Mean conversion in an absorbing film: a two-layer model

Dear colleague,

The mean unreacted fraction of photoacid generator (PAG) in an absorbing film is larger than the fraction you get by putting the depth-averaged dose into the exposure law. Two layers suffice to show this in closed form, and further subdivision leads to the general formula.

Premises and conventions

Light enters at normal incidence at depth z = 0, and neither face of the film reflects. E is the incident dose (energy per area), d the thickness, and α > 0 the absorption coefficient to base e, which exposure does not change. The dose at depth z is then E exp(−αz). The PAG is initially uniform, stays in place, and reacts to first order in the local dose with rate constant C. With the dimensionless exposure

x(z) = CE exp(−αz),

the local unreacted fraction is exp(−x). I write q = CE and a = αd, both positive. The depth-averaged exposure is

X = (1/d) ∫₀ᵈ x(z) dz = q (1 − e⁻ᵃ)/a.

Two layers

One layer with a single exposure X gives M₁ = exp(−X), which is the averaged-dose estimate. A difference between the mean of the exponential and the exponential of the mean needs at least two exposures. So cut the film into two equal layers and give all PAG in each layer that layer's mean exposure:

upper layer: x₁ = 2q (1 − s)/a
lower layer: x₂ = s x₁
with s = exp(−a/2).

Half the sum is q (1 − s²)/a = X, so the cut preserves the mean dose. Half the difference is

(x₁ − x₂)/2 = X (1 − s)/(1 + s) = X tanh(a/4).

The two exposures are therefore X ± X tanh(a/4), and the mean unreacted fraction is

M₂ = (e^(−x₁) + e^(−x₂))/2 = exp(−X) cosh[X tanh(a/4)].

The hyperbolic cosine exceeds 1 because X and a are positive. Hence M₂ > exp(−X): the lower layer keeps more PAG than the upper layer loses, both relative to exp(−X).

The continuous film

The general mean is

M = (1/d) ∫₀ᵈ exp[−CE exp(−αz)] dz.

Substitute u = CE exp(−αz), so that dz = −du/(αu). The limits become CE and CE exp(−αd), and

M = [E₁(CE exp(−αd)) − E₁(CE)]/(αd),

where E₁(y) = ∫ e⁻ᵘ/u du from y to ∞, for y > 0, is the exponential integral.

To connect the two results, cut the film into N equal layers, each with its own mean exposure, and call the mean unreacted fraction M_N. Since x(z) is continuous, each layer's mean exposure occurs at some depth inside that layer. M_N is therefore a Riemann sum for M and tends to M as N grows. Within each layer x varies and exp(−x) is strictly convex, so Jensen's inequality gives M > M_N. Together with the two-layer result,

exp(−X) < M₂ < M.

Numbers

Take a model novolac film with PAG, exposed at 248 nm, with thickness 500 nm and incident dose 60 mJ/cm². I assume α = 0.004 nm⁻¹ and C = 0.05 cm²/mJ. The results below belong to this model. They follow from q = 3, a = 2 and X = 1.30.

Layers N | mean unreacted fraction
1 | 0.2734
2 | 0.3239
4 | 0.3358
8 | 0.3387
E₁ formula | 0.3397

The averaged dose predicts a converted fraction of 0.727, while the full average gives 0.660. Two layers recover a share (M₂ − M₁)/(M − M₁) = 0.763 of the excess.

How does the error of the averaged-dose estimate change with the incident dose? The three unreacted fractions exp(−X), M₂ and M are plotted against E on a logarithmic scale, with d = 500 nm, α = 0.004 nm⁻¹ and C = 0.05 cm²/mJ held fixed. The averaged dose gives a straight line, from which M bends upward by a growing factor, while M₂ follows most of the bend and stays below M.

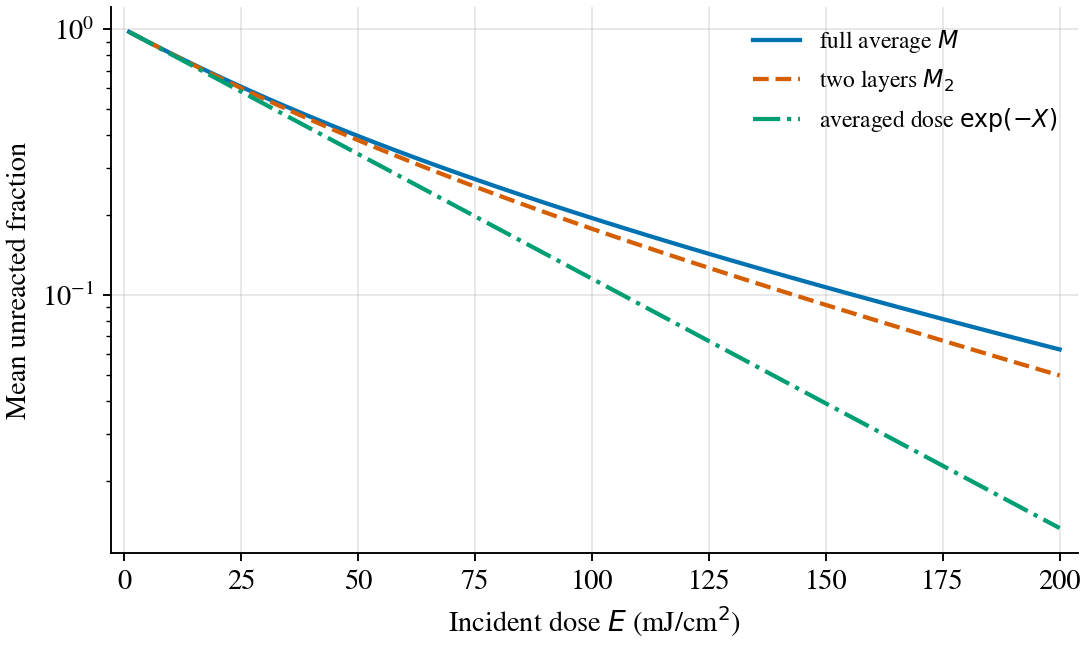

This share has a simple limit for a → 0 at fixed q. The deviation x − X has zero mean and is −qa(z/d − 1/2) to first order in a, so its variance is q²a²/12 to leading order. Expanding the exponential to second order gives

M − exp(−X) ≈ exp(−X) q²a²/24.

In the two-layer model, X tanh(a/4) tends to qa/4, which gives

M₂ − exp(−X) ≈ exp(−X) q²a²/32.

The ratio of the two excesses tends to 3/4.

What this does to a fitted C

Suppose you measure M and extract a rate constant by setting M = exp(−C_app Ē), where Ē = X/C is the depth-averaged dose. Then

C_app = −ln(M)/Ē < C,

because M > exp(−CĒ). In the model film Ē = 25.9 mJ/cm² and C_app = 0.0416 cm²/mJ, below the C = 0.05 cm²/mJ that was put in. To recover C under the stated premises, solve the E₁ formula for C at the measured M, with E, α and d known. The solution is unique, because exp[−CE exp(−αz)] falls with C at every depth and so does its mean.